Nuclear radius of a model Hg atom from the virial theorem

I start from four values, made for this exercise and rounded like the output of a relativistic calculation on neutral Hg (N = Z = 80):

Energy without rest mass: W = -534.726 keV
Summed small-component weight: Q = 0.52301
Electron density at the centre: ρ₀ = 15.9 pm⁻³
Spherically averaged density at r₁ = 4 fm: ρ₁ = 15.0 pm⁻³

I want the nuclear radius a and the length ℓ that describes the density's fall inside the nucleus.

Theorem

With clamped nuclei and electron mass m, I take H = Σᵢ(cαᵢ·pᵢ + βᵢmc²) + V, without projectors. V contains all Coulomb terms and may include the frequency-independent Breit term. I define E = ⟨H⟩, W = E − Nmc², K = Σᵢ⟨cαᵢ·pᵢ⟩ and Q = Σᵢ⟨1 − βᵢ⟩/2.

Let V contain one length L: the bond length R of a diatomic molecule with point nuclei, or an atom's nuclear radius a. V is homogeneous of degree −1 in L and the electron coordinates r together. The normalised scaled state λ^(3N/2)ψ(λr) therefore has energy

E(λ) = λK + mc²Σᵢ⟨βᵢ⟩ + λ⟨V(r; λL)⟩,

with averages taken in ψ. I require stationarity at λ = 1, and also under the change of ψ with L, so that ⟨∂V/∂L⟩ = dE/dL (Hellmann–Feynman). Then

K + ⟨V⟩ = −L dE/dL, hence E + L dE/dL = mc²Σᵢ⟨βᵢ⟩. (1)

Point-nucleus atoms and equilibrium diatomics thus obey K = −⟨V⟩ and W = −2mc²Q. As c → ∞, small components become σ·p/(2mc) times large ones, so K tends to twice the nonrelativistic kinetic energy T, and a diatomic obeys 2T + ⟨V⟩ = −R dE/dR.

Inversion

For my atom, (1) gives

D ≡ −W − 2mc²Q = a dE/da.

The data yield D = 211 eV. Rounding shifts this by at most 5.6 eV, so I exclude a point nucleus.

I assume a uniformly charged nucleus containing the electron density ρ(r) = ρ₀(1 − r²/ℓ²), with r₁ < a. With k = e²/(4πε₀), an electron's potential energy inside is U = −Zk(3 − r²/a²)/(2a); outside it is independent of a. Therefore

D = ∫₀ᵃ 4πr²ρ (3Zk/(2a))(1 − r²/a²) dr = Aρ₀a²(1 − 3u/7), (2)

where A = 4πZk/5 and u = a²/ℓ².

The densities give ℓ = r₁√[ρ₀/(ρ₀ − ρ₁)]. With y = D/(Aρ₀ℓ²) = 0.162, equation (2) has the roots

u = (7/6)[1 ± √(1 − 12y/7)].

The upper root exceeds 1 and makes ρ(a) negative. I keep u = 0.175, so a = ℓ√u = 7.04 fm, consistent with r₁ < a.

The curve of D against a trial radius a rises to a maximum and falls again, so it meets the data's D = 211 eV twice; I draw it from (2) with ρ₀ = 15.9 pm⁻³ and ℓ = 16.8 fm held fixed. The crossing at 7.04 fm is the root I keep. The one at 24.7 fm lies beyond the line a = ℓ, where the assumed density turns negative at the nuclear surface.

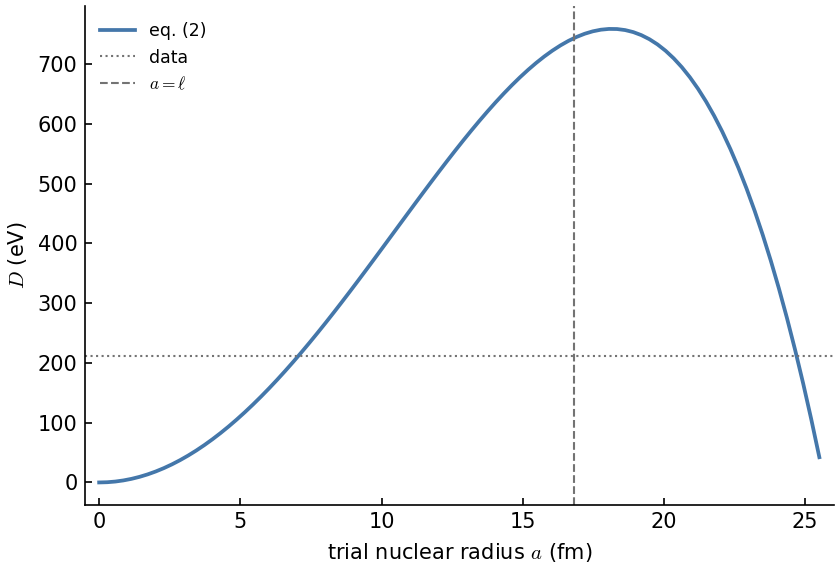

Errors

I rewrite (2) as D = Aa²ρₑ, with ρₑ = (1 − w)ρ₀ + wρ₁ and w = 3a²/(7r₁²). At fixed densities, ∂ln D/∂ln a = 2g, where g = (1 − 6u/7)/(1 − 3u/7) = 0.919. To first order,

δa/a = −[(δW + 2mc²δQ)/D + ((1 − w)δρ₀ + wδρ₁)/ρₑ]/(2g),

δℓ/ℓ = (ρ₀δρ₁ − ρ₁δρ₀)/[2ρ₀(ρ₀ − ρ₁)].

I treat r₁ as error-free and the rounding errors as independent and uniform, each with standard deviation one last-digit step divided by √12. The contributions to δa/a are 0.074% from W, 0.76% from Q, 0.035% from ρ₀ and 0.14% from ρ₁. Adding in quadrature, and likewise for ℓ, I obtain the model's parameters:

a = 7.04 ± 0.05 fm, ℓ = 16.8 ± 0.4 fm.

Q dominates the radius error. Because D is a difference of nearly equal energies, a relative error in Q reaches a magnified by mc²Q/(gD) = 1400.